# Germanium pile-up in parabolic selective oxidation of bulk SiGe

## Problem

A thick Si$_{0.7}$Ge$_{0.3}$ alloy is oxidized from time $t=0$. Let $x(z,t)$ be the Ge atom fraction. The depth $z$ is measured from the original surface, in a frame fixed to the undisturbed alloy. The oxidation front lies at $z=s(t)$. Thus $s$ is the thickness of alloy consumed; the oxide thickness is a separate quantity, $X$.

**Premises**

1. The front is planar. The alloy is semi-infinite, with uniform Ge fraction $x_0$ at $t=0$.
2. The alloy holds $N$ atoms per volume at every composition. Si and Ge interdiffuse by Fick's law with equal and opposite fluxes and a coefficient $D$ independent of composition and position. The alloy is therefore at rest in the chosen frame.
3. Si is oxidized to SiO$_2$, which holds $N_{\rm ox}$ Si atoms per volume. All Ge is rejected into the alloy.
4. The oxide grows as $X^2=Bt$ from $t=0$. The constant $B$ is proportional to the oxidant pressure $p$ and independent of the composition at the front.
5. The temperature enters through $D\propto e^{-E_D/k_BT}$ and $B\propto e^{-E_B/k_BT}$, with $k_B$ the Boltzmann constant. The densities $N$ and $N_{\rm ox}$ are constant.

**Data**

The entries marked "assumed" are parameters of a model alloy and its oxide. Results that rest on them belong to this model.

| Quantity | Value | Status |
|---|---|---|
| Initial Ge fraction $x_0$ | 0.3 | given |
| Temperature $T_1$ | 1150 K | given |
| Oxidation time $t_1$ | 10000 s | given |
| Oxidant pressure $p_1$ | 1 kPa | given |
| Raised pressure $p_2$ | 10 kPa | given |
| Atom density of the alloy $N$ | 5 × 10²² cm$^{-3}$ | assumed |
| Si density of the oxide $N_{\rm ox}$ | 2.2 × 10²² cm$^{-3}$ | assumed |
| $D$ at $T_1$ | 0.01 nm$^2$/s | assumed |
| $B$ at $T_1$ and $p_1$, written $B_1$ | 0.05 nm$^2$/s | assumed |
| Activation energy $E_D$ | 4 eV | assumed |
| Activation energy $E_B$ | 1 eV | assumed |

**Tasks**

- (a) Show that $s=2\lambda\sqrt{Dt}$ and express $\lambda$ through the data.
- (b) Derive the Ge profile and the Ge fraction $x_s$ on the alloy side of the front.
- (c) Find the threshold $\lambda_c$ at which the alloy at the front becomes pure Ge.
- (d) At $T_1$ and $p_1$, find $x_s$, and the amount and width of the pile-up after the time $t_1$.
- (e) Find the pressure that reaches the threshold at $T_1$, and the temperature that reaches it at $p_1$.
- (f) Show that premise 3 cannot hold at $T_1$ and $p_2$. Find the least Ge fraction that the oxide must then take up.

## Solution

### (a) Balances at the moving front

In the alloy, $z>s(t)$, premises 1 and 2 give

$$
\frac{\partial x}{\partial t}=D\,\frac{\partial^2x}{\partial z^2},\qquad x(z,0)=x_0,\qquad x(\infty,t)=x_0 . \tag{1}
$$

The Ge flux along $+z$ is $-ND\,\partial x/\partial z$. Seen from the front, which moves at speed $\dot s$, the alloy carries an additional Ge flux $-Nx\dot s$. Take fluxes from the alloy into the oxide as positive. For Ge, and likewise for Si with fraction $1-x$,

$$
J_{\rm Ge}=N\left[x_s\dot s+D\left.\frac{\partial x}{\partial z}\right|_s\right],\qquad
J_{\rm Si}=N\left[(1-x_s)\dot s-D\left.\frac{\partial x}{\partial z}\right|_s\right]. \tag{2}
$$

Full rejection means $J_{\rm Ge}=0$:

$$
-D\left.\frac{\partial x}{\partial z}\right|_s=x_s\,\dot s . \tag{3}
$$

Both sides have the unit of a speed. Ge swept up by the front is carried into the alloy by diffusion.

The two fluxes in (2) add up to $N\dot s$. With $J_{\rm Ge}=0$ this gives $J_{\rm Si}=N\dot s$, so the oxide has received $Ns$ Si atoms per area by time $t$. No factor $1-x_0$ appears, because each rejected Ge atom takes the place of a Si atom drawn from deeper in the alloy. Hence $N_{\rm ox}X=Ns$, or

$$
X=\gamma s,\qquad \gamma=\frac{N}{N_{\rm ox}} .
$$

Insert $X=\sqrt{Bt}$:

$$
s=2\lambda\sqrt{Dt},\qquad \dot s=\lambda\sqrt{\frac Dt},\qquad \lambda=\frac1{2\gamma}\sqrt{\frac BD} . \tag{4}
$$

$B$ and $D$ both have the unit nm$^2$/s, so $\lambda$ is a pure number. It is the ratio of the consumed thickness to the diffusion length $L=2\sqrt{Dt}$.

### (b) Profile and interface fraction

Equations (1), (3) and (4) are unchanged under $z\to az$, $t\to a^2t$ for any $a>0$. Seek therefore $x=f(\eta)$ with $\eta=z/L$. The front then stays at $\eta=\lambda$, and $x_s=f(\lambda)$ does not depend on time.

With $\partial x/\partial t=-\eta f'/(2t)$ and $D\,\partial^2x/\partial z^2=f''/(4t)$, equation (1) becomes

$$
f''+2\eta f'=0 ,
$$

so $f'\propto e^{-\eta^2}$. The initial condition and the far condition both read $f(\infty)=x_0$. Integrate, using $\operatorname{erfc}\eta=(2/\sqrt\pi)\int_\eta^\infty e^{-u^2}du$:

$$
x(z,t)=x_0+(x_s-x_0)\,\frac{\operatorname{erfc}(z/L)}{\operatorname{erfc}\lambda},\qquad z\ge s . \tag{5}
$$

Differentiate at the front:

$$
-D\left.\frac{\partial x}{\partial z}\right|_s=(x_s-x_0)\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\lambda^2}}{\operatorname{erfc}\lambda}
=\frac{x_s-x_0}{F(\lambda)}\,\dot s , \tag{6}
$$

where

$$
F(\lambda)=\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erfc}\lambda . \tag{7}
$$

Equate (6) with (3). The factor $\dot s$ cancels and leaves $x_s-x_0=x_sF$. Therefore

$$
\boxed{\,x_s=\frac{x_0}{1-\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erfc}\lambda}\,} \tag{8}
$$

This holds under premises 1 to 4 while $x_s<1$, with $x_s=1$ as the limiting case.

**Check by Ge conservation.** Integration by parts gives

$$
\int_\lambda^\infty\operatorname{erfc}\eta\,d\eta=\frac{e^{-\lambda^2}}{\sqrt\pi}-\lambda\operatorname{erfc}\lambda=\lambda\operatorname{erfc}\lambda\;\frac{1-F}{F} .
$$

By (8), $x_s-x_0=x_0F/(1-F)$. The excess Ge per area ahead of the front is then

$$
Q=N\int_s^\infty(x-x_0)\,dz=N(x_s-x_0)\,s\,\frac{1-F}{F}=Nx_0s . \tag{9}
$$

This equals the Ge originally contained in the consumed layer.

Define the pile-up width $w$ as the width of a rectangle of height $x_s-x_0$ that holds the same excess:

$$
w=\frac{Q}{N(x_s-x_0)}=s\,\frac{1-F}{F} . \tag{10}
$$

Both $Q$ and $w$ grow as $\sqrt t$. The pile-up widens at constant height, so a longer oxidation at fixed $\lambda$ does not bring the front closer to pure Ge.

### (c) Threshold for pure Ge

Set $x_s=1$ in (8):

$$
F(\lambda_c)=1-x_0 . \tag{11}
$$

**Existence and uniqueness.** In the integral that defines $\operatorname{erfc}\lambda$, substitute $u=\lambda+v/(2\lambda)$. Then

$$
F(\lambda)=\int_0^\infty\exp\left(-v-\frac{v^2}{4\lambda^2}\right)dv . \tag{12}
$$

At each $v>0$ the integrand rises with $\lambda$, from $0$ as $\lambda\to0$ to $e^{-v}$ as $\lambda\to\infty$. So $F$ rises strictly from 0 to 1. Equation (11) has one root for each $x_0$ between 0 and 1. As $\lambda$ goes from 0 to $\lambda_c$, the fraction $x_s$ rises from $x_0$ to 1.

**Bracket.** Dropping the factor $e^{-v}$ in (12) gives $F<\sqrt\pi\,\lambda$. Using $e^{-q}>1-q$ with $q=v^2/(4\lambda^2)$ gives $F>1-1/(2\lambda^2)$. Combine each with (11):

$$
\frac{1-x_0}{\sqrt\pi}<\lambda_c<\frac1{\sqrt{2x_0}} .
$$

For $x_0$ = 0.3 the root lies between 0.395 and 1.29.

**Root.** Differentiate (7) and apply Newton's method:

$$
F'(\lambda)=\left(\frac1\lambda+2\lambda\right)F-2\lambda,\qquad
\lambda^{(n+1)}=\lambda^{(n)}-\frac{F(\lambda^{(n)})-(1-x_0)}{F'(\lambda^{(n)})} .
$$

Start inside the bracket at $\lambda^{(0)}=1$, with the target $F$ = 0.7.

| $n$ | $\lambda^{(n)}$ | $F$ | $F'$ |
|---|---|---|---|
| 0 | 1 | 0.7579 | 0.2736 |
| 1 | 0.7885 | 0.6892 | 0.3838 |
| 2 | 0.8168 | 0.6997 | 0.3663 |
The next step gives $\lambda^{(3)}$ = 0.8174.

**Result:** pure Ge appears at the front of Si$_{0.7}$Ge$_{0.3}$ at $\lambda_c$ = **0.8174**.

Equation (11) contains no parameter besides $x_0$, so this value is independent of the assumed densities and rate constants. Since $F$ is increasing, a richer alloy has a lower threshold:

| $x_0$ | 0.1 | 0.2 | 0.3 | 0.5 | 0.7 |
|---|---|---|---|---|---|
| $\lambda_c$ | 1.93 | 1.18 | 0.817 | 0.433 | 0.212 |

At the threshold, (5) gives $x=1$ at $z=s$ and $x<1$ at every $z>s$. The pure Ge is thus confined to the plane of the front. The term $(1-x_s)\dot s$ in (2) vanishes there, and diffusion supplies the whole Si flux $N\dot s$.

### (d) Oxidation at $T_1$ and $p_1$

Density ratio:

$\gamma$ = (5 × 10²² cm$^{-3}$)/(2.2 × 10²² cm$^{-3}$) = 2.27.

Front parameter, from (4):

$\lambda_1$ = [(0.05 nm$^2$/s)/(0.01 nm$^2$/s)]$^{1/2}$/(2 × 2.27) = 0.492.

This is below $\lambda_c$, so (8) applies. With $F(\lambda_1)$ = 0.540,

$x_s$ = 0.3/(1 − 0.540) = **0.653**.

The front is enriched in Ge by a factor of 2.18.

Lengths and excess after the time $t_1$:

- Oxide thickness: $X=\sqrt{B_1t_1}$ = [(0.05 nm$^2$/s)(10000 s)]$^{1/2}$ = 22.4 nm.
- Alloy consumed: $s=X/\gamma$ = (22.4 nm)/2.27 = 9.84 nm.
- Diffusion length: $L$ = 2[(0.01 nm$^2$/s)(10000 s)]$^{1/2}$ = 20 nm.
- Excess Ge, from (9): $Q$ = (5 × 10²² cm$^{-3}$)(0.3)(9.84 × 10⁻⁷ cm) = **1.48 × 10¹⁶ cm$^{-2}$**.
- Width, from (10): $w$ = (9.84 nm)(1 − 0.540)/0.540 = **8.37 nm**.

### (e) Threshold pressure and temperature

**Pressure at $T_1$.** Solve (4) for $B$ at $\lambda=\lambda_c$:

$$
B_c=4\gamma^2\lambda_c^2D . \tag{13}
$$

In numbers, $B_c$ = 4 × (2.27)$^2$ × (0.817)$^2$ × (0.01 nm$^2$/s) = 0.138 nm$^2$/s.

By premise 4, $B\propto p$, so

$p_c=p_1B_c/B_1$ = (1 kPa)(0.138 nm$^2$/s)/(0.05 nm$^2$/s) = **2.76 kPa**.

The thickest Ge-free oxide that the model can grow at $T_1$ in the time $t_1$ is $X_c=\sqrt{B_ct_1}$ = 37.2 nm. It consumes $s_c=X_c/\gamma$ = 16.3 nm of alloy. With (11), the width (10) becomes $w_c=s_cx_0/(1-x_0)$ = 7.01 nm.

The profiles at $t_1$ follow from (5) with $z/L=\lambda+(z-s)/L$:

| Distance $z-s$ (nm) | $x$ at $p_1$ | $x$ at $p_c$ |
|---|---|---|
| 0 | 0.653 | 1 |
| 5 | 0.513 | 0.671 |
| 10 | 0.417 | 0.476 |
| 20 | 0.325 | 0.329 |

At equal time the pile-up at $p_c$ is higher than at $p_1$, and its width $w$ is smaller.

**Temperature at $p_1$.** Insert premise 5 into (4):

$$
\lambda(T)=\lambda_1\exp\left[\frac{E_D-E_B}{2k_B}\left(\frac1T-\frac1{T_1}\right)\right]. \tag{14}
$$

The assumed energies have $E_D>E_B$. Cooling then slows interdiffusion by a larger factor than it lowers $B$, and $\lambda$ rises. Set $\lambda(T_c)=\lambda_c$:

$$
\frac1{T_c}=\frac1{T_1}+\frac{2k_B}{E_D-E_B}\,\ln\frac{\lambda_c}{\lambda_1} . \tag{15}
$$

The last term is

2 × (8.617 × 10⁻⁵ eV/K) × 0.508/(3 eV) = 2.92 × 10⁻⁵ K$^{-1}$.

Adding $1/T_1$ = 8.696 × 10⁻⁴ K$^{-1}$ gives $T_c$ = **1113 K**, which is 37 K below $T_1$. At $p_1$ the model has $x_s<1$ for $T>T_c$.

### (f) Above the threshold

At $T_1$ and $p_2$,

$\lambda_2=\lambda_1\sqrt{p_2/p_1}$ = 0.492 × [(10 kPa)/(1 kPa)]$^{1/2}$ = 1.56.

This exceeds $\lambda_c$. With $F(\lambda_2)$ = 0.862, equation (8) would give $x_s$ = 2.18, which means a negative Si fraction. Premises 1 to 4 cannot all hold at this pressure.

A pure Ge layer of finite thickness at the front does not remove the conflict. Inside such a layer $x=1$ and $\partial x/\partial z=0$, so (2) gives $J_{\rm Si}=0$ and no SiO$_2$ grows.

Keep premises 1, 2 and 4, and relax premise 3. Let a constant fraction $y$ of the oxidized atoms be Ge, so that $J_{\rm Ge}=yN\dot s$. Assume that the mixed oxide holds $N_{\rm ox}$ atoms of Si and Ge together per volume. The total flux is still $N\dot s$, so (4) is unchanged. Condition (3) is replaced by

$$
-D\left.\frac{\partial x}{\partial z}\right|_s=(x_s-y)\,\dot s .
$$

Equations (5) and (6) did not use (3) and remain valid. They give $x_s-x_0=(x_s-y)F$, or

$$
x_s=\frac{x_0-yF(\lambda)}{1-F(\lambda)} . \tag{16}
$$

For $y=0$ this is (8). The requirement $x_s\le1$ becomes

$$
y\ge y_{\min}=1-\frac{1-x_0}{F(\lambda)},\qquad \lambda\ge\lambda_c . \tag{17}
$$

By (11), $y_{\min}$ vanishes at $\lambda_c$. As $\lambda\to\infty$, $F\to1$ and $y_{\min}\to x_0$, the Ge fraction of the alloy itself.

At $p_2$:

$y_{\min}$ = 1 − 0.7/0.862 = **0.188**.

To sustain the parabolic law at 10 kPa and 1150 K, at least 18.8 % of the atoms oxidized in the model must be Ge.

Where does the Ge go as the pressure rises? The plot shows $x_s$ and $y_{\min}$ against $p$ for the model alloy with $x_0$ = 0.3 at 1150 K, when the oxide takes up no more Ge than it must. Below $p_c$ = 2.76 kPa all Ge can be rejected and $x_s$ climbs toward 1 according to (8); above $p_c$ the front stays at pure Ge, and $y_{\min}$ from (17) rises from zero toward $x_0$.

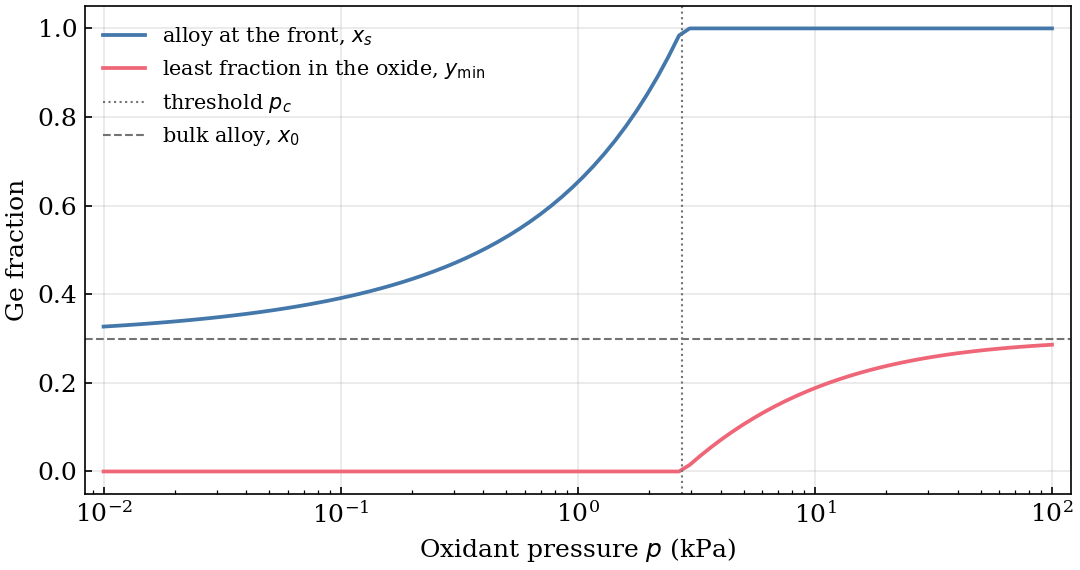

